## Appendix: Entropy of fusion of two diamond-lattice model semiconductors

### Problem

Richards' rule estimates the entropy of fusion as $\Delta S_{\rm fus}\approx R$ per mole of atoms. Two model semiconductors, S and G, depart from it: each has an assumed entropy of fusion of 30 J/(mol K). Their crystals take the compiled Debye temperature, elastic constants and linear expansion of Si (model S) and Ge (model G). The melting temperatures $T_m$ and volume changes $\Delta V$ are assumed.

| Quantity | Model S | Model G | Origin |
|---|---:|---:|---|
| $\theta_s$ (K) | 645 | 373 | compiled values, Råsander 2015 |
| $C_{11}$ (GPa) | 165.64 | 129 | compiled values, Oses 2018 (S), Råsander 2015 (G) |
| $C_{12}$ (GPa) | 63.94 | 48 | compiled values, Oses 2018 (S), Råsander 2015 (G) |
| linear expansion $\alpha_L$ (ppm/K) | 2.6 | 5.7 | compiled values, Kaye and Laby Online |
| $T_m$ at zero pressure (K) | 1700 | 1200 | assumed |
| $\Delta V=V_l-V_s$ (cm³/mol) | −1.2 | −0.7 | assumed |

Subscripts $s$ and $l$ denote crystal and liquid. All molar quantities refer to one mole of atoms, and $\Delta$ means liquid minus crystal. The models rest on these premises:

- Each phase has a Debye vibrational spectrum, whose characteristic temperature depends on volume but not on temperature at fixed volume.
- The liquid has an additional communal entropy from the sharing of cells. No other entropy contribution changes on melting.
- The tabulated crystal data apply at $T_m$ and $V_s$. The elastic constants are used as isothermal ones, and the product $\alpha B_T$ of the crystal is constant between $V_s$ and $V_l$.

Find:

1. the range of the liquid's characteristic temperature $\theta_l$ that the entropy of fusion requires;
2. the volume part of the entropy of fusion and the part at constant volume, compared with $R\ln 2$;
3. the vibrational, communal and volume parts for the largest communal entropy;
4. the enthalpy of fusion and the initial slope $dT_m/dp$.

### Solution

#### 1. Vibrational and communal entropy

**Vibrational part.** A mode of angular frequency $\omega$ has the free energy

$$
f=\tfrac12\hbar\omega+k_BT\ln\left(1-e^{-x}\right),\qquad x=\frac{\hbar\omega}{k_BT}.
$$

Its entropy is $-\partial f/\partial T$ at fixed volume:

$$
\frac{s}{k_B}=\frac{x}{e^x-1}-\ln\left(1-e^{-x}\right)
=1-\ln x+\frac{x^2}{24}+O(x^4).
$$

A Debye spectrum weights the reduced frequency $u=\omega/\omega_D$ by $3u^2$ on $0<u<1$. With $\theta=\hbar\omega_D/k_B$, the averages are

$$
\langle\ln x\rangle=\ln\frac{\theta}{T}-\frac13,\qquad
\langle x^2\rangle=\frac35\left(\frac{\theta}{T}\right)^2 .
$$

One mole of atoms has $3N_A$ modes, so

$$
S_{\rm vib}=3R\left[\frac43-\ln\frac{\theta}{T}+\frac{1}{40}\left(\frac{\theta}{T}\right)^2+\dots\right].
$$

At leading order, the difference between the phases at the same temperature is

$$
\Delta S_{\rm vib}=3R\ln\frac{\theta_s}{\theta_l}.
$$

Here $\theta_s$ belongs to $V_s$ and $\theta_l$ to $V_l$. This term therefore already contains the effect of the volume change on the vibrations.

**Communal part.** Let $n$ identical atoms share $n$ identical cells, and let every assignment of atoms to cells, multiple occupancy included, contribute the same vibrational factor. With each atom tied to its own cell there is one distinct assignment. With sharing there are $n^n$ assignments of labelled atoms, and division by $n!$ removes the labels. The partition function gains the temperature-independent factor $n^n/n!$. The molar entropy gain is $S_{\rm com}=cR$, with

$$
c=\frac1n\ln\frac{n^n}{n!}=-\frac1n\sum_{j=1}^{n}\ln\frac jn .
$$

Every term $-\ln(j/n)$ is nonnegative, and $c=0$ for $n=1$. The sum is a right-endpoint Riemann sum of the decreasing function $-\ln u$, so it lies below

$$
\int_0^1(-\ln u)\,du=1
$$

and tends to this value as $n\to\infty$. Hence $0\le S_{\rm com}<R$, with $R$ as the limiting value.

**Characteristic temperature of the liquid.** The two parts give

$$
\Delta S_{\rm fus}=3R\ln\frac{\theta_s}{\theta_l}+cR,
\qquad
\theta_l=\theta_s\exp\left(-\frac{\Delta S_{\rm fus}-cR}{3R}\right).
$$

Richards' value $\Delta S_{\rm fus}=R$ corresponds to $\theta_l/\theta_s=e^{-1/3}$, or 0.717, for $c=0$ and to $\theta_l/\theta_s=1$ for $c=1$. The rule thus follows from the cell model when the characteristic temperature falls by a factor within this range, matched to $c$.

For models S and G, $\Delta S_{\rm fus}/R$ = 30 J/(mol K) / 8.314 J/(mol K) = 3.61. The required ratio is

- $c=0$: $\theta_l/\theta_s$ = exp(−3.61/3) = 0.300;
- $c\to1$: $\theta_l/\theta_s$ = exp[−(3.61 − 1)/3] = 0.419.

Multiplication by $\theta_s$ gives the ranges:

- model S: $\theta_l$ from 194 K to 270 K;
- model G: $\theta_l$ from 112 K to 156 K.

The communal entropy cannot supply the whole entropy of fusion, because its limit $R$ is smaller than 30 J/(mol K). If the premise of no further contribution is dropped and the liquid gains an extra entropy $S_x>0$, the required $\theta_l$ at given $c$ is multiplied by $\exp[S_x/(3R)]>1$. The temperatures found above are then lower bounds at that $c$.

The ratio $\theta_l/\theta_s$ required without an extra entropy ($S_x=0$) is plotted against $\Delta S_{\rm fus}/R$ for the two limits $c=0$ and $c\to1$. Both curves fall as the entropy of fusion grows: between them the ratio lies from 0.717 to 1 at Richards' value, but only from 0.300 to 0.419 at the value of models S and G.

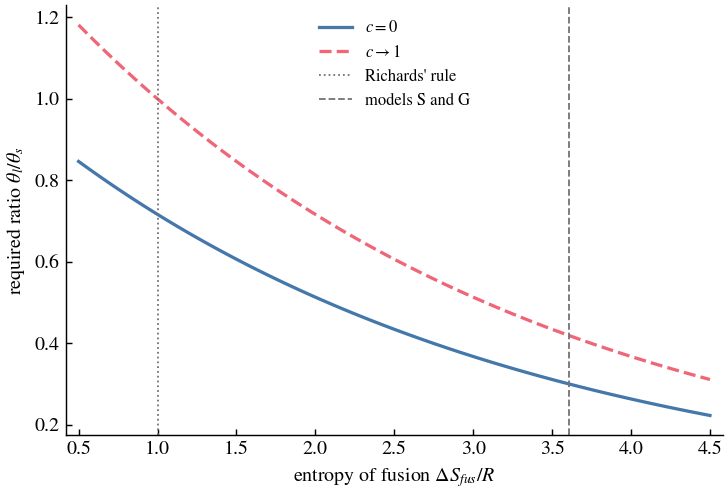

**Check of the leading order.** The complete Debye entropies, integrated numerically with $\theta_l$ for $c=0$, give an entropy of fusion of 29.92 J/(mol K) for model S and 29.95 J/(mol K) for model G. The logarithmic formula gives 30 J/(mol K) for both.

#### 2. Volume part and constant-volume part

Entropy is a state function, so the melting path can be split at $T_m$. First the crystal is brought from $V_s$ to $V_l$; then it is transformed into the liquid at the fixed volume $V_l$:

$$
\Delta S_{\rm fus}=\int_{V_s}^{V_l}\left(\frac{\partial S_s}{\partial V}\right)_{T}dV+\Delta S_V,
\qquad \Delta S_V=S_l(T_m,V_l)-S_s(T_m,V_l).
$$

From $dF=-S\,dT-p\,dV$, a Maxwell relation gives $(\partial S/\partial V)_T=(\partial p/\partial T)_V$. The cyclic rule then gives

$$
\left(\frac{\partial p}{\partial T}\right)_V
=-\left(\frac{\partial p}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_p
=\frac{B_T}{V}\,\alpha V=\alpha B_T ,
$$

where $\alpha=V^{-1}(\partial V/\partial T)_p$ and $B_T=-V(\partial p/\partial V)_T$. With constant $\alpha B_T$,

$$
\Delta S_{\rm fus}=\Delta S_V+\alpha B_T\,\Delta V .
$$

On this path $\alpha$ and $B_T$ are properties of the crystal.

In a cubic crystal, equal normal strains $\varepsilon$ along the three axes produce the normal stress $(C_{11}+2C_{12})\varepsilon$ and the relative volume change $3\varepsilon$. Therefore

$$
B_T=\frac{C_{11}+2C_{12}}{3},\qquad \alpha=3\alpha_L .
$$

For model S:

- $B_T$ = (165.64 + 2 × 63.94) GPa / 3 = 97.8 GPa;
- $\alpha B_T$ = 3 × 2.6 ppm/K × 97.8 GPa = 0.763 MPa/K;
- $\alpha B_T\Delta V$ = 0.763 MPa/K × (−1.2 cm³/mol) = −0.916 J/(mol K).

For model G:

- $B_T$ = (129 + 2 × 48) GPa / 3 = 75 GPa;
- $\alpha B_T$ = 3 × 5.7 ppm/K × 75 GPa = 1.28 MPa/K;
- $\alpha B_T\Delta V$ = 1.28 MPa/K × (−0.7 cm³/mol) = −0.898 J/(mol K).

The last step uses 1 MPa cm³ = 1 J. Subtraction of the volume part gives

- model S: $\Delta S_V$ = 30 J/(mol K) − (−0.916 J/(mol K)) = 30.9 J/(mol K);
- model G: $\Delta S_V$ = 30 J/(mol K) − (−0.898 J/(mol K)) = 30.9 J/(mol K).

The contraction on melting makes the volume part negative, so $\Delta S_V$ exceeds $\Delta S_{\rm fus}$. The volume change therefore does not explain the large entropy of fusion of these models.

For comparison, a reference liquid that gains two equally probable configurations per atom, and nothing else at constant volume, has $\Delta S_V=R\ln2$, or 5.76 J/(mol K). Models S and G exceed this reference by 25.2 J/(mol K) and 25.1 J/(mol K).

#### 3. The three parts together

The two decompositions must not be added, since $3R\ln(\theta_s/\theta_l)$ contains the volume part. To separate it, apply the leading-order vibrational entropy to the crystal alone:

$$
\alpha B_T=\left(\frac{\partial S_s}{\partial V}\right)_T=-3R\,\frac{d\ln\theta_s}{dV},
\qquad
\theta_s(V_l)=\theta_s(V_s)\exp\left(-\frac{\alpha B_T\Delta V}{3R}\right).
$$

This gives $\theta_s(V_l)$ = 669 K for model S and 387 K for model G. Compression from $V_s$ to $V_l$ stiffens both crystals. Insertion into the result of part 1 yields

$$
\Delta S_{\rm fus}=
\underbrace{3R\ln\frac{\theta_s(V_l)}{\theta_l}}_{\text{vibrational, constant volume}}
+\underbrace{cR}_{\text{communal}}
+\underbrace{\alpha B_T\Delta V}_{\text{volume}} .
$$

The first two terms together are $\Delta S_V$. In the limit $c\to1$ the parts are:

| Part, in J/(mol K) | Model S | Model G |
|---|---:|---:|
| vibrational, constant volume | 22.6 | 22.6 |
| communal | 8.31 | 8.31 |
| volume | −0.916 | −0.898 |
| sum | 30 | 30 |

A smaller $c$ moves entropy from the communal row to the vibrational row and leaves the volume row unchanged. The vibrational part is thus the largest of the three for every permitted $c$.

#### 4. Enthalpy of fusion and slope of the melting line

At the melting point the chemical potentials are equal, $\mu_s=\mu_l$. With $\mu=H-TS$ per mole, this gives $\Delta H_{\rm fus}=T_m\Delta S_{\rm fus}$:

- model S: 1700 K × 30 J/(mol K) = 51 kJ/mol;
- model G: 1200 K × 30 J/(mol K) = 36 kJ/mol.

Along the melting line $d\mu_s=d\mu_l$, where $d\mu=-S\,dT+V\,dp$ for each phase. Hence

$$
-S_s\,dT_m+V_s\,dp=-S_l\,dT_m+V_l\,dp,
\qquad
\frac{dT_m}{dp}=\frac{\Delta V}{\Delta S_{\rm fus}} .
$$

Since 1 cm³/J = 1/MPa, the slopes are

- model S: (−1.2 cm³/mol) / (30 J/(mol K)) = −40 K/GPa;
- model G: (−0.7 cm³/mol) / (30 J/(mol K)) = −23.3 K/GPa.

Pressure lowers both melting temperatures because $\Delta V<0$ and $\Delta S_{\rm fus}>0$. At fixed $\Delta V$, a larger entropy of fusion makes the melting line less steep in temperature: with Richards' value $R$ in place of 30 J/(mol K), the magnitude of each slope would be larger by the factor 3.61.